Dear colleague,

The three harmonic frequencies of a bent XY₂ molecule can be calculated from its rotational constants and its quartic centrifugal distortion constants, without fitting a force field. I derive the formulas here, connect them to the constants of your fit, and work through a model of SiF₂.

I assume the Born–Oppenheimer approximation and one nondegenerate electronic state without spin, with a stable nonlinear equilibrium. The potential is harmonic, the inverse inertia tensor is kept to first order in the vibrational coordinates, and Coriolis coupling is omitted. Rotational energy differences are taken to be small beside the vibrational quanta, and the coupling of rotation to vibration is treated in second-order perturbation theory. The results hold under these premises, so the rotational constants are equilibrium values and the frequencies are harmonic ones.

The origin is the centre of mass, and a, b, c are the equilibrium principal axes, with moments I_a ≤ I_b ≤ I_c. Greek indices run over these axes. Atom i has mass m_i and equilibrium coordinates (x_i, y_i, z_i) along them. The angular momentum components J_α are in units of ħ. Mode k has the mass-weighted normal coordinate Q_k, momentum P_k and angular frequency Ω_k. I define

A = ħ²/(2I_a), B = ħ²/(2I_b), C = ħ²/(2I_c), ω_k = ħΩ_k.

These quantities and the distortion constants are energies. The final relations are homogeneous in them, so you may divide all of them by h, or all by hc.

The first step is to find the distortion constants. Write the inertia tensor as I_αβ = I_α δ_αβ + Σ_k a_k^αβ Q_k, which defines the derivatives a_k^αβ. To first order its inverse is

μ_αβ = δ_αβ/I_α − Σ_k a_k^αβ Q_k/(I_α I_β).

The rotational energy (ħ²/2) Σ μ_αβ J_α J_β and the oscillators then give

H = AJ_a² + BJ_b² + CJ_c² + ½ Σ_k (P_k² + Ω_k² Q_k²) − Σ_k Q_k F_k,   (1)

F_k = (ħ²/2) Σ_αβ a_k^αβ J_α J_β/(I_α I_β).

The last term of (1) has no diagonal vibrational element. The operator Q_k connects the quantum number v to v + 1 and v − 1, with squared matrix elements (v + 1)ħ/(2Ω_k) and vħ/(2Ω_k). The energy denominators are −ħΩ_k and +ħΩ_k, so the two contributions add to −F_k²/(2Ω_k²), whatever v is. Steps in two different modes cannot restore the initial vibrational state, so there are no cross terms. The second-order operator is therefore

H₄ = −Σ_k F_k²/(2Ω_k²) = ¼ Σ_αβγδ τ_αβγδ J_α J_β J_γ J_δ,   (2)

where the factor ¼ is my convention for τ, and

τ_αβγδ = −(ħ⁶/2) Σ_k a_k^αβ a_k^γδ/(I_α I_β I_γ I_δ ω_k²).   (3)

The second step removes the unknown a_k^αβ by completeness. For N atoms, collect the displacements, each multiplied by √m_i, into a vector with 3N components. I specify such a vector by its three components on atom i. The normal modes are orthonormal vectors l_k, orthogonal to the three translations and to the three rotations

R_a = √m_i (0, −z_i, y_i), R_b = √m_i (z_i, 0, −x_i), R_c = √m_i (−y_i, x_i, 0).

These orthogonality relations are the Eckart conditions. In principal axes at the centre of mass, R_α·R_β = I_α δ_αβ, and the rotations are orthogonal to the translations. Modes, rotations and translations thus form a complete orthogonal basis. For vectors p and q that are orthogonal to the translations,

Σ_k (p·l_k)(q·l_k) = p·q − Σ_α (p·R_α)(q·R_α)/I_α.   (4)

By the chain rule a_k^αβ = g^αβ·l_k, where g^αβ is the gradient of I_αβ in this space. Differentiating I_aa = Σ m_i(y_i² + z_i²), I_ab = −Σ m_i x_i y_i and their companions gives

g^aa = 2√m_i (0, y_i, z_i), g^bb = 2√m_i (x_i, 0, z_i), g^cc = 2√m_i (x_i, y_i, 0),

g^ab = −√m_i (y_i, x_i, 0), g^ac = −√m_i (z_i, 0, x_i), g^bc = −√m_i (0, z_i, y_i).

Each is orthogonal to the translations, because the origin is the centre of mass. The products of g^aa with R_a, R_b and R_c are 0, −2Σ m_i x_i z_i and 2Σ m_i x_i y_i, and the last two vanish in principal axes. Since g^aa·g^aa = 4I_a, equation (4) gives

Σ_k (a_k^aa)² = 4I_a,   (5)

and likewise for b and c. The weights w_k = (a_k^aa)²/(4I_a) are therefore nonnegative and sum to one. With ħ⁶/I_a³ = 8A³, equation (3) becomes −τ_aaaa = 16A³ Σ_k w_k/ω_k². A weighted mean lies between its extreme terms, so for any nonlinear molecule that meets the premises

16A³/ω_max² ≤ −τ_aaaa ≤ 16A³/ω_min².   (6)

The third step specialises to bent XY₂ with equal Y masses. The molecule lies in the ab plane, so z_i = 0, I_a = Σ m_i y_i², I_b = Σ m_i x_i² and I_c = I_a + I_b. Now g^ac = R_b and g^bc = −R_a are pure rotations, so a_k^ac = a_k^bc = 0. Also g^aa·g^bb = 0. The vector g^ab has squared length I_c, is orthogonal to R_a and R_b, and has g^ab·R_c = I_a − I_b. Equation (4) yields

Σ_k a_k^aa a_k^bb = 0,

Σ_k (a_k^ab)² = I_c − (I_a − I_b)²/I_c = 4I_a I_b/I_c.   (7)

Consider the reflection that exchanges the Y atoms. The sum of the bond lengths and the bond angle are even under it, and the difference of the bond lengths is odd. There are thus two even modes, which I label so that ω₁ ≥ ω₂, and one odd mode, the antisymmetric stretch ω₃. The reflection preserves I_aa and I_bb and reverses I_ab. Hence a_3^aa = a_3^bb = 0 and a_1^ab = a_2^ab = 0.

The second sum in (7) then consists of the single term k = 3. Inserting it in (3) gives τ_abab = −2ħ⁶/(I_a I_b I_c ω₃²), that is,

τ_abab = −16ABC/ω₃², or ω₃ = 4√(−ABC/τ_abab).   (8)

For the even modes, form the 2 × 2 matrix U with rows (a_1^aa, a_2^aa)/(2√I_a) and (a_1^bb, a_2^bb)/(2√I_b). By (5) and (7) these rows are orthonormal, so U is orthogonal. The symmetric matrix M = U diag(1/ω₁², 1/ω₂²) Uᵀ therefore has the eigenvalues 1/ω₁² and 1/ω₂². Comparison with (3) shows that its elements are

M_aa = −τ_aaaa/(16A³), M_bb = −τ_bbbb/(16B³), M_ab = −τ_aabb/[16(AB)^(3/2)].   (9)

Its trace and determinant do not depend on U:

1/ω₁² + 1/ω₂² = −τ_aaaa/(16A³) − τ_bbbb/(16B³),

τ_aaaa τ_bbbb − τ_aabb² = 256A³B³/(ω₁ω₂)².   (10)

Solving the characteristic equation, with the upper sign for ω₁ and the lower for ω₂, gives

1/ω² = ½{M_aa + M_bb ∓ √[(M_aa − M_bb)² + 4M_ab²]}.   (11)

Equations (8) and (11) are the three frequencies. Since w₃ = 0, you may also use ω₁ for ω_max and ω₂ for ω_min in (6).

The last step extracts the four τ's in (8) and (9) from your fit. In the plane g^cc = g^aa + g^bb, so a_k^cc = a_k^aa + a_k^bb, and (3) gives

τ_aacc = C²(τ_aaaa/A² + τ_aabb/B²),

τ_bbcc = C²(τ_aabb/A² + τ_bbbb/B²),

τ_cccc = C⁴[τ_aaaa/A⁴ + 2τ_aabb/(A²B²) + τ_bbbb/B⁴].   (12)

I work to first order in the τ's. Reordering the operators in (2) produces quadratic terms, as in

(J_aJ_b + J_bJ_a)² = 2(J_a²J_b² + J_b²J_a²) + 3J_c² − 2J_a² − 2J_b².

These shift A, B and C by amounts linear in the τ's, which affects the relations for the τ's at second order. I may therefore compare quartic terms as if the components commuted. In (2) the coefficient of J_α⁴ is then τ_αααα/4. The mixed products J_a²J_b², J_a²J_c² and J_b²J_c² have the coefficients (τ_aabb + 2τ_abab)/2, τ_aacc/2 and τ_bbcc/2.

A unitary transformation exp[iε(J_aJ_bJ_c + J_cJ_bJ_a)], with ε linear in the τ's, leaves the energy levels unchanged. Its commutator with the rigid rotor adds a quartic term proportional to

ε[(A − B)J_a²J_b² + (B − C)J_b²J_c² + (C − A)J_c²J_a²].

The three differences sum to zero. The coefficients of the J_α⁴ and the sum of the three mixed coefficients are thus invariant. Since B > C, we can choose ε to make the coefficient of J_b²J_c² equal to the sum of those of J_b⁴ and J_c⁴. This leaves five constants, those of Watson's A reduction with a as the quantisation axis, which I take as the form of your fit:

H₄′ = −Δ_J J⁴ − Δ_JK J²J_a² − Δ_K J_a⁴ − 2δ_J J²(J_b² − J_c²) − δ_K[J_a²(J_b² − J_c²) + (J_b² − J_c²)J_a²].   (13)

Expanding with J² = J_a² + J_b² + J_c² and equating the four invariants gives

τ_aaaa = −4(Δ_J + Δ_JK + Δ_K),

τ_bbbb = −4(Δ_J + 2δ_J),

τ_cccc = −4(Δ_J − 2δ_J),

τ_aabb + 2τ_abab + τ_aacc + τ_bbcc = −4(3Δ_J + Δ_JK).   (14)

Take τ_aaaa, τ_bbbb and τ_cccc from the first three lines. The last line of (12) then gives τ_aabb, its other lines give τ_aacc and τ_bbcc, and the last line of (14) gives τ_abab.

For the illustration I use a model of SiF₂ with masses of 28 amu and 19 amu, an assumed bond length r = 1.6 Å and an assumed angle of 100°. With s₁ and s₂ the bond extensions and s₃ equal to r times the change of angle in radians, the potential is

V = ½f_r(s₁² + s₂²) + f_rr s₁s₂ + ½f_θ s₃² + f_rθ s₃(s₁ + s₂).

I assume f_r = 500 N/m, f_rr = 30 N/m, f_θ = 45 N/m and f_rθ = 10 N/m. All the numbers that follow belong to this model. The geometry gives

A = 29637.7 MHz, B = 8852.9 MHz, C = 6816.7 MHz,

and the potential gives, through (3) and (14),

Δ_J = 11.100 kHz, Δ_JK = −80.931 kHz,

Δ_K = 497.82 kHz, δ_J = 3.6623 kHz.

Now treat these seven numbers as your data. Equations (14) and (12) return

τ_aaaa = −1712.0 kHz, τ_bbbb = −73.698 kHz,

τ_aabb = 248.65 kHz, τ_abab = −42.217 kHz.

Equations (11) and (8) then give, as wavenumbers,

ω₁ = 859.7 cm⁻¹, ω₂ = 347.0 cm⁻¹, ω₃ = 868.5 cm⁻¹.

These agree with the frequencies found by diagonalising the mass-weighted second derivatives of V. The bounds (6), taken with ω₁ and ω₂, are 627.1 kHz and 3850 kHz, and they enclose −τ_aaaa.

To see how an error in your fit propagates, raise Δ_J by 1% and keep the other six numbers fixed. The same inversion changes ω₁ by −2.5%, ω₂ by 0.20% and ω₃ by 4.1%. In this model, that error in Δ_J alone produces a larger relative error in both ω₁ and ω₃.

The inversion through (14), (12), (11) and (8) can be repeated for errors of either sign in Δ_J, with A, B, C, Δ_JK, Δ_K and δ_J held at their model values. The figure shows the resulting relative changes of the three frequencies, with the error of 1% marked. The frequencies ω₁ and ω₃ move in opposite directions, each by a larger fraction than Δ_J itself, while ω₂ hardly changes.

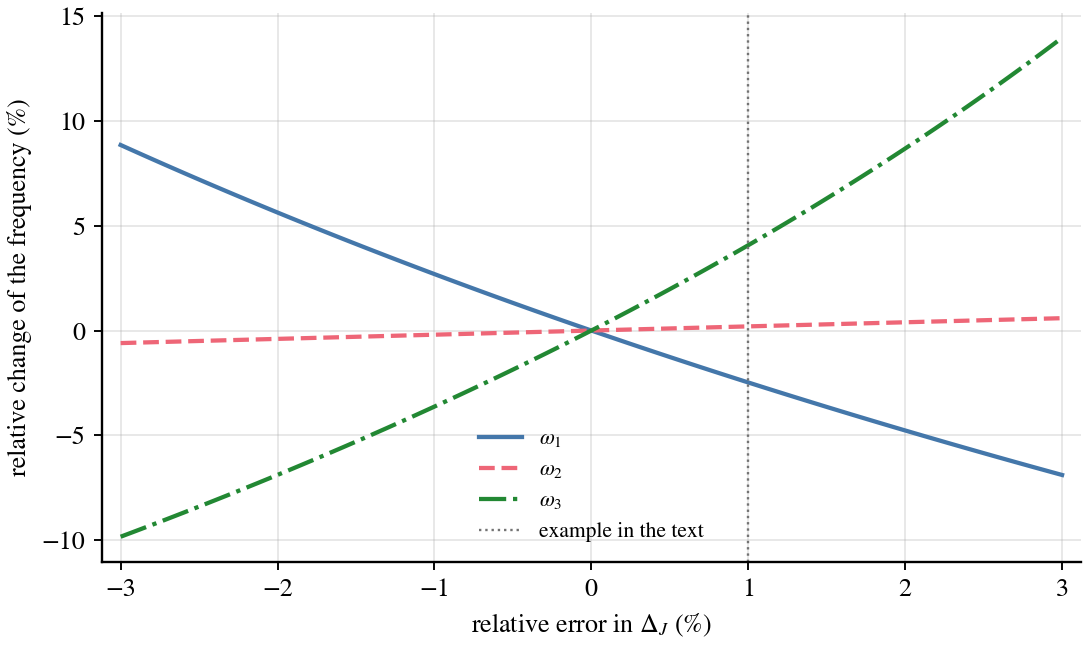

